# Critical wall shear stress for rolling an adhering elastic sphere

A liquid flowing along a wafer exerts a moment on a particle attached to it, and the adhesive contact under the particle resists with a moment of its own. The wall shear stress at which the two balance is the critical stress for rolling, $\tau_c$. We derive it in three stages: the contact radius as a function of load in the Johnson–Kendall–Roberts (JKR) model, the largest resisting moment that this contact supplies, and the moment exerted by the flow.

## Premises and conventions

The wafer surface is the plane $z=0$, the liquid fills $z>0$, and the flow runs along $+x$. The particle is a sphere of radius $R$ that touches the wafer over a circle of radius $a$ centred on the origin.

The normal load $P$ on the sphere is **positive when tensile**, that is, when it pulls the sphere away from the wafer. The approach $\delta$ is the displacement of the sphere's centre toward the wafer, measured from the position at which the undeformed bodies touch at a point. Contact pressure is positive in compression. Moments are taken about axes parallel to $y$ in a right-handed frame, so a positive moment tips the top of the sphere downstream.

**Premise 1: elastic bodies.** Sphere and wafer are smooth, homogeneous, isotropic and linearly elastic, with Young's moduli $E_1$, $E_2$ and Poisson ratios $\nu_1$, $\nu_2$. The contact is small, $a\ll R$, so each body deforms as a half-space and the undeformed gap at distance $r$ from the axis is $r^2/2R$. The contact modulus $E^*$ and the stiffness constant $K$ are defined by

$$
\frac{1}{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},\qquad K=\frac{4}{3}E^* . \tag{1}
$$

**Premise 2: JKR adhesion.** The range of the surface forces is short compared with the elastic displacements and is set to zero. Forming a contact of area $\pi a^2$ then lowers the energy by $\pi a^2W$, reversibly, and no force acts across the gap outside the contact. The work of adhesion $W$ is the value in the liquid,

$$
W=\gamma_{pl}+\gamma_{wl}-\gamma_{pw}>0 ,
$$

where the three terms are the energies per unit area of the particle–liquid, wafer–liquid and particle–wafer interfaces. Weight and buoyancy are omitted.

**Premise 3: creeping shear flow.** The liquid is incompressible and Newtonian, with viscosity $\eta$ and density $\rho$, and does not slip on either solid. Far from the particle the flow is a steady linear shear, $v_x=\tau z/\eta$, where $\tau$ is the wall shear stress. The particle Reynolds number

$$
\mathrm{Re}=\frac{\rho\,\tau R^2}{\eta^2} \tag{2}
$$

is small, and the Stokes equations are used. For the flow calculation the particle is a rigid sphere at rest, touching a plane.

**Premise 4: no sliding.** Tangential traction in the contact balances the drag. It is treated as uncoupled from the normal problem, so it does not change the relation $a(P)$ between contact radius and normal load.

**Premise 5: rolling criterion.** The sphere pivots about the downstream edge of the contact. The contact is assigned a holding force of magnitude $P$, directed toward the wafer through the contact centre, with lever arm $a(P)$. The resisting moment is the largest value of the product over the tensile loads that the contact can carry in stable equilibrium:

$$
M_{\max}=\max_{P}\,\bigl[P\,a(P)\bigr]. \tag{3}
$$

Rolling starts when the moment of the flow about the pivot reaches $M_{\max}$. This criterion is a postulate added to the JKR model. In it, $P$ is the variable of the maximisation and is not a force applied by the flow.

## Step 1. Pressure in a contact of given radius

Inside the contact the two surfaces coincide. The sum $w(r)$ of their normal displacements, each counted into its own body, must therefore make up the approach minus the original gap:

$$
w(r)=\delta-\frac{r^2}{2R},\qquad r\le a . \tag{4}
$$

We look for a pressure that produces this displacement in the form

$$
q(r)=q_1\left(1-\frac{r^2}{a^2}\right)^{1/2}+q_0\left(1-\frac{r^2}{a^2}\right)^{-1/2}, \tag{5}
$$

with constants $q_1$ and $q_0$ to be found.

By Boussinesq's solution for an elastic half-space, a normal force $q\,dA$ acting between the two bodies gives a combined displacement $q\,dA/(\pi E^*\ell)$ at distance $\ell$. In polar coordinates centred on the point of observation, $dA=\ell\,d\ell\,d\varphi$ and the factor $\ell$ cancels. The displacement is then $1/(\pi E^*)$ times the integral of the pressure along each chord through that point, integrated over chord directions $0\le\varphi\le\pi$.

Take the point at radius $r$ and measure $\varphi$ from the radial direction. The chord passes the centre at distance $r\,|\sin\varphi|$, so its half-length $L$ obeys $L^2=a^2-r^2\sin^2\varphi$. If $\xi$ is the distance along the chord from its midpoint, the bracket in Eq. (5) equals $(L^2-\xi^2)/a^2$ on the chord. The two chord integrals are

$$
\int_{-L}^{L}\frac{\sqrt{L^2-\xi^2}}{a}\,d\xi=\frac{\pi L^2}{2a},\qquad
\int_{-L}^{L}\frac{a\,d\xi}{\sqrt{L^2-\xi^2}}=\pi a .
$$

Integrating over $\varphi$, with the mean of $\sin^2\varphi$ equal to $1/2$, gives

$$
w(r)=\frac{\pi q_1}{4E^*a}\,(2a^2-r^2)+\frac{\pi a\,q_0}{E^*}.
$$

This has the form of Eq. (4). Matching the terms in $r^2$ fixes $q_1$, and matching the constant terms then fixes $q_0$:

$$
q_1=\frac{2E^*a}{\pi R},\qquad q_0=\frac{E^*}{\pi a}\left(\delta-\frac{a^2}{R}\right). \tag{6}
$$

The pressure integrates to the compressive load, which is $-P$. The two terms of Eq. (5) have area integrals $2\pi a^2q_1/3$ and $2\pi a^2q_0$, so

$$
-P=2\pi a^2\left(\frac{q_1}{3}+q_0\right)=2E^*\left(a\delta-\frac{a^3}{3R}\right).
$$

Solving for the approach and using $E^*=\frac{3}{4}K$ gives

$$
\delta=\frac{a^2}{3R}-\frac{2P}{3Ka}. \tag{7}
$$

Elasticity has thus supplied a solution for every pair of $a$ and $P$. The energy decides which radius the contact takes at a given load.

## Step 2. Energy at fixed load

By Clapeyron's theorem for linear elastic bodies, the stored energy is half the integral of pressure times displacement. With Eq. (4),

$$
U=\frac12\int q\,w\,dA=\frac12\left[-P\delta-\frac{1}{2R}\int q\,r^2\,dA\right].
$$

The remaining integral follows from Eqs. (5) and (6):

$$
\int q\,r^2\,dA=\frac{4\pi a^4}{15}\,q_1+\frac{4\pi a^4}{3}\,q_0
=E^*\left(\frac{4a^3\delta}{3}-\frac{4a^5}{5R}\right).
$$

Inserting this and the expression for $-P$, and then completing the square in $\delta$, we obtain

$$
U=E^*\left(a\delta^2-\frac{2a^3\delta}{3R}+\frac{a^5}{5R^2}\right)
=E^*a\left(\delta-\frac{a^2}{3R}\right)^2+\frac{4E^*a^5}{45R^2}.
$$

Equation (7) and $E^*=\frac{3}{4}K$ turn this into

$$
U=\frac{P^2}{3Ka}+\frac{Ka^5}{15R^2}.
$$

Two further terms enter the total energy. The adhesion contributes $-\pi Wa^2$ by Premise 2. A constant tensile load does work $-P\delta$ as the sphere approaches by $\delta$, so its potential energy is $+P\delta$. The total, with $\delta$ from Eq. (7), is

$$
G(a)=U+P\delta-\pi Wa^2
=\frac{Ka^5}{15R^2}+\frac{Pa^2}{3R}-\frac{P^2}{3Ka}-\pi Wa^2 . \tag{8}
$$

## Step 3. Stable contact radius and pull-off force

A stable contact is a local minimum of $G$ at fixed $P$. Differentiating Eq. (8), we find that the first three terms combine into a square:

$$
\frac{dG}{da}=\frac{Ka^4}{3R^2}+\frac{2Pa}{3R}+\frac{P^2}{3Ka^2}-2\pi Wa
=\frac{1}{3Ka^2}\left[\left(P+\frac{Ka^3}{R}\right)^2-6\pi WKa^3\right]. \tag{9}
$$

For $P\ge0$ the quantity being squared is positive, so the derivative vanishes when

$$
P=\sqrt{6\pi WKa^3}-\frac{Ka^3}{R}.
$$

This is the JKR relation between load and contact radius. To invert it, introduce a force scale and a length scale,

$$
P_c=\frac{3}{2}\pi WR,\qquad
a_c=\left(\frac{P_cR}{K}\right)^{1/3}=\left(\frac{3\pi WR^2}{2K}\right)^{1/3}, \tag{10}
$$

and the dimensionless variables $p=P/P_c$ and $y=(a/a_c)^{3/2}$. Then $Ka^3/R=P_cy^2$ and $6\pi WKa^3=4P_c^2y^2$. The bracket in Eq. (9) is a difference of squares and factorises:

$$
\frac{dG}{da}=\frac{P_c^2}{3Ka^2}\,\bigl(y^2+2y+p\bigr)\,\bigl[(y-1)^2-(1-p)\bigr].
$$

For $p\ge0$ and $y>0$ the sign of $dG/da$ is the sign of the last factor. There are three cases.

- For $0\le p<1$ that factor vanishes at $y=1\pm\sqrt{1-p}$. It is negative between the roots and positive outside them. The upper root is therefore a minimum of $G$, and the lower root, for $p>0$, is a maximum.
- For $p=1$ the two roots merge at $y=1$.
- For $p>1$ the energy increases with $a$ at every radius. The contact lowers its energy by shrinking to zero, and the sphere detaches.

Hence $P_c$ is the pull-off force and $a_c$ is the contact radius at pull-off. The stable branch, with pull-off as its end point, is

$$
a(P)=a_c\left(1+\sqrt{1-\frac{P}{P_c}}\right)^{2/3},\qquad 0\le P\le P_c . \tag{11}
$$

The radius decreases monotonically from $a_0=2^{2/3}a_c$ at zero load to $a_c$ at pull-off.

On this branch $0\le P\le P_c\le Ka^3/R$. The second term of Eq. (7) therefore has a magnitude between zero and $2a^2/3R$, which gives the bound

$$
|\delta|\le\frac{a^2}{3R}. \tag{12}
$$

## Step 4. The largest resisting moment

Raising $P$ increases the force in the product $P\,a(P)$ and shortens its lever arm. To locate the maximum, put

$$
s=\sqrt{1-p},\qquad p=(1-s)(1+s),
$$

so that $s$ falls from 1 at zero load to 0 at pull-off. Equation (11) gives

$$
P\,a(P)=P_c\,a_c\,m(s),\qquad m(s)=(1-s)(1+s)^{5/3}.
$$

The derivative is

$$
\frac{dm}{ds}=(1+s)^{2/3}\left[-(1+s)+\frac53(1-s)\right]
=\frac23\,(1+s)^{2/3}\,(1-4s).
$$

It is positive for $s<1/4$ and negative for $s>1/4$. The point $s=1/4$ is therefore the maximum over the whole interval. The load and contact radius there are

$$
P_*=\frac{15}{16}\,P_c,\qquad a_*=\left(\frac54\right)^{2/3}a_c . \tag{13}
$$

At the maximum the contact radius is 0.731 times its value at zero load. The resisting moment of Eq. (3) is

$$
M_{\max}=\frac{15}{16}\left(\frac54\right)^{2/3}P_c\,a_c ,
$$

which is 1.088 times the product of force and radius at pull-off.

The load $P/P_c$ runs from zero to pull-off in the plot, which shows the lever arm $a/a_c$ of Eq. (11) and the moment $P\,a/(P_c a_c)$; in these units neither curve depends on $W$, $R$ or $K$. Over most of the range the lever arm shortens slowly and the moment rises with the load. Close to pull-off the lever arm falls steeply, so the moment passes through its maximum of 1.088 at $P_*/P_c$ = 0.9375 and drops to 1 at $P=P_c$.

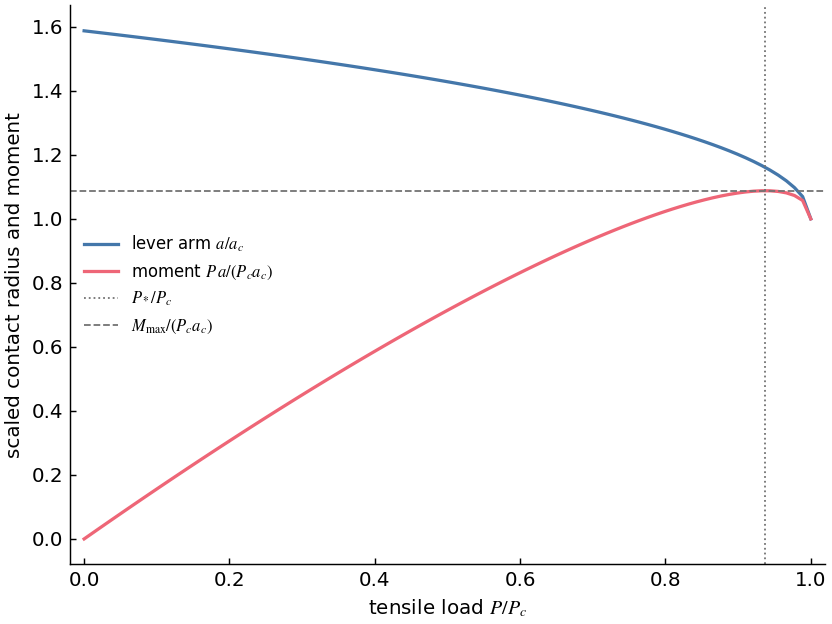

By Eq. (10), $P_ca_c=P_c^{4/3}(R/K)^{1/3}$. In terms of the properties of the particle and the interface, then,

$$
M_{\max}=C_M\,\frac{W^{4/3}R^{5/3}}{K^{1/3}},\qquad
C_M=\frac{15}{16}\left(\frac54\right)^{2/3}\left(\frac{3\pi}{2}\right)^{4/3}. \tag{14}
$$

The numerical value of $C_M$ is 8.595.

## Step 5. The moment exerted by the flow

The Stokes equations are linear, so the force and torque on the sphere are proportional to $\tau$. The flow problem has the single length $R$. By dimensions, the force is then proportional to $\tau R^2$ and the torque to $\tau R^3$.

To fix the coefficients we use the results for an unbounded liquid as references. The undisturbed velocity at the height of the centre is $\tau R/\eta$, for which Stokes's drag law gives a force $6\pi\eta R\,(\tau R/\eta)=6\pi\tau R^2$. The undisturbed liquid rotates at half the shear rate, $\tau/2\eta$, for which the Stokes torque on a fixed sphere is $8\pi\eta R^3\,(\tau/2\eta)=4\pi\tau R^3$. The wall multiplies each by a pure number:

$$
F_D=6\pi f\,\tau R^2,\qquad T=4\pi g\,\tau R^3 . \tag{15}
$$

Here $F_D$ is the drag along $+x$ and $T$ is the torque about the centre of the sphere, positive in our convention. We take the two factors as given by the known solution of the Stokes equations for a fixed sphere touching a plane in linear shear (Goldman, Cox and Brenner; O'Neill), whose conditions are those of Premise 3: $f$ = 1.7005 and $g$ = 0.944.

The flow exerts no normal force. By linearity, reversing the flow reverses every component of the force. The reversed flow is also the mirror image of the original in the plane $x=0$, and this reflection leaves the $z$ component unchanged. The normal force equals its own negative and is zero.

Now transfer the load to the pivot, which lies at $x=a$ on the wafer. The centre of the sphere is at height $R-\delta$. By Eq. (12) this differs from $R$ by a fraction of at most $a^2/3R^2$, so to leading order in $a/R$ the vector from pivot to centre is $(-a,0,R)$. Its cross product with the drag $(F_D,0,0)$ is a moment $+RF_D$ about $y$. The holding force $(0,0,-P)$ of Premise 5 acts at $(-a,0,0)$ relative to the pivot and gives $-Pa$, so it opposes the flow.

The total hydrodynamic moment about the pivot is

$$
M_H=RF_D+T=C_H\,\tau R^3,\qquad C_H=2\pi\,(3f+2g). \tag{16}
$$

The value of $C_H$ is 43.92. The drag supplies a fraction $3f/(3f+2g)$ of the moment, or 73.0 percent, and the torque about the centre supplies the rest. Since there is no normal force, $M_H$ does not depend on $a$, and the maximisation of Step 4 is independent of the flow.

## Step 6. The critical wall shear stress

By Premise 5 rolling starts when $M_H=M_{\max}$. Equations (14) and (16) give

$$
C_H\,\tau_cR^3=C_M\,\frac{W^{4/3}R^{5/3}}{K^{1/3}},
$$

and therefore

$$
\boxed{\;\tau_c=C\,W^{4/3}K^{-1/3}R^{-4/3}\;},\qquad
C=\frac{C_M}{C_H}=\frac{15\,(5/4)^{2/3}\,(3\pi/2)^{4/3}}{32\pi\,(3f+2g)} . \tag{17}
$$

The coefficient is $C$ = **0.196**. Since $W/R$ and $K$ are both stresses, the combination $(W/R)^{4/3}K^{-1/3}$ is a stress, as required.

The coefficient belongs to the conventions used here, the radius $R$ and $K=4E^*/3$. Written with the diameter in place of $R$, it becomes $2^{4/3}C$ = 0.493. Written with $R$ and with $E^*$ in place of $K$, it becomes $(3/4)^{1/3}C$ = 0.178.

## Consequences and range of validity

**Particle size.** The resisting moment scales as $R^{5/3}$ and the hydrodynamic moment as $R^3$. Halving the radius thus multiplies the critical stress by $2^{4/3}$, a factor of 2.52. Solving Eq. (17) for the radius gives the smallest sphere that a given wall shear stress sets rolling:

$$
R_{\min}=\left(\frac{C}{\tau}\right)^{3/4}\frac{W}{K^{1/4}} . \tag{18}
$$

**Adhesion.** The work of adhesion enters once through the pull-off force and again, with exponent $1/3$, through the lever arm. A cleaning liquid that halves $W$ divides $\tau_c$ by 2.52. At fixed stress it halves $R_{\min}$.

**Stiffness.** The pull-off force in Eq. (10) does not contain $K$, but the contact radius scales as $K^{-1/3}$. At equal $W$ and $R$, a softer particle has a longer lever arm and needs a larger stress. Dividing $K$ by 8 doubles $\tau_c$.

**Viscosity.** At fixed $W$, the viscosity does not appear in Eq. (17). It sets the wall shear rate $\tau_c/\eta$ that the flow must reach.

**Drag at the threshold.** The drag's share of the moment balance is $RF_D=M_{\max}\,3f/(3f+2g)$. Dividing by $RP_c$ gives

$$
\frac{F_D}{P_c}=\frac{3f}{3f+2g}\,\frac{15}{16}\left(\frac54\right)^{2/3}\frac{a_c}{R}, \tag{19}
$$

in which the factor multiplying $a_c/R$ is 0.794. Because $a_c\ll R$, rolling starts at a drag much smaller than the pull-off force: the drag acts on the arm $R$, and the adhesion acts on an arm of the size of the contact.

Equation (17) holds under Premises 1 to 5. The requirements of a small contact and of creeping flow can be evaluated from the result itself. With Eqs. (2), (10) and (17) they read

$$
\frac{a_0}{R}=\left(\frac{6\pi W}{KR}\right)^{1/3}\ll1,\qquad
\mathrm{Re}_c=\frac{C\rho\,W^{4/3}R^{2/3}}{\eta^2K^{1/3}}\ll1 . \tag{20}
$$

For given solids and liquid, the first bounds the radius from below and the second bounds it from above.

## Numerical illustration

Consider a polymethyl methacrylate sphere of radius 500 nm on silicon nitride. We represent it by a model system, a polymer sphere on a nitride half-space under a Newtonian liquid, that obeys the five premises. All parameters in the following table are assumed round values, so the results are those of the model and not properties of the two materials.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Young's modulus of the sphere | $E_1$ | 3 GPa |
| Poisson ratio of the sphere | $\nu_1$ | 0.35 |
| Young's modulus of the nitride | $E_2$ | 300 GPa |
| Poisson ratio of the nitride | $\nu_2$ | 0.25 |
| Work of adhesion in the liquid | $W$ | 0.03 J/m² |
| Viscosity of the liquid | $\eta$ | 0.001 Pa·s |
| Density of the liquid | $\rho$ | 1000 kg/m³ |

**Contact.** Equation (1) gives $E^*$ = 3.38 GPa and $K$ = 4.51 GPa, with the sphere contributing 98.9 percent of the compliance $1/E^*$. From Eq. (10), the pull-off force is 70.7 nN and the contact radius at pull-off is 19.9 nm. At zero load the radius is 31.5 nm, and Eq. (7) gives an approach of 0.663 nm. This approach is the scale of the elastic displacements, compared with which Premise 2 takes the range of the surface forces to be short.

**Resisting moment.** Equation (11) gives the following values along the stable branch.

| $P/P_c$ | $P$ (nN) | $a$ (nm) | $P\,a$ (N·m) |
|---|---|---|---|
| 0 | 0 | 31.5 | 0 |
| 1/2 | 35.3 | 28.4 | 1.00 × 10⁻¹⁵ |
| 3/4 | 53.0 | 26.0 | 1.38 × 10⁻¹⁵ |
| 0.9375 | 66.3 | 23.0 | 1.53 × 10⁻¹⁵ |
| 1 | 70.7 | 19.9 | 1.40 × 10⁻¹⁵ |

The row with $P=P_*$ is the maximum, $M_{\max}$ = 1.53 × 10⁻¹⁵ N·m.

**Threshold.** Equation (17) gives a critical wall shear stress

$\tau_c$ = **278 Pa**.

In the model liquid this corresponds to a wall shear rate of 2.78 × 10⁵ s⁻¹ and an undisturbed velocity of 0.139 m/s at the height of the sphere's centre. The two ratios of Eq. (20) are $a_0/R$ = 0.0631 and $\mathrm{Re}_c$ = 0.0696, both below one tenth.

At this stress Eq. (15) gives a drag of 2.23 nN, with a moment of 1.11 × 10⁻¹⁵ N·m about the pivot, and a torque of 4.13 × 10⁻¹⁶ N·m about the centre. The two moments add up to $M_{\max}$, and the model sphere starts to roll under a drag that is 3.15 percent of its pull-off force.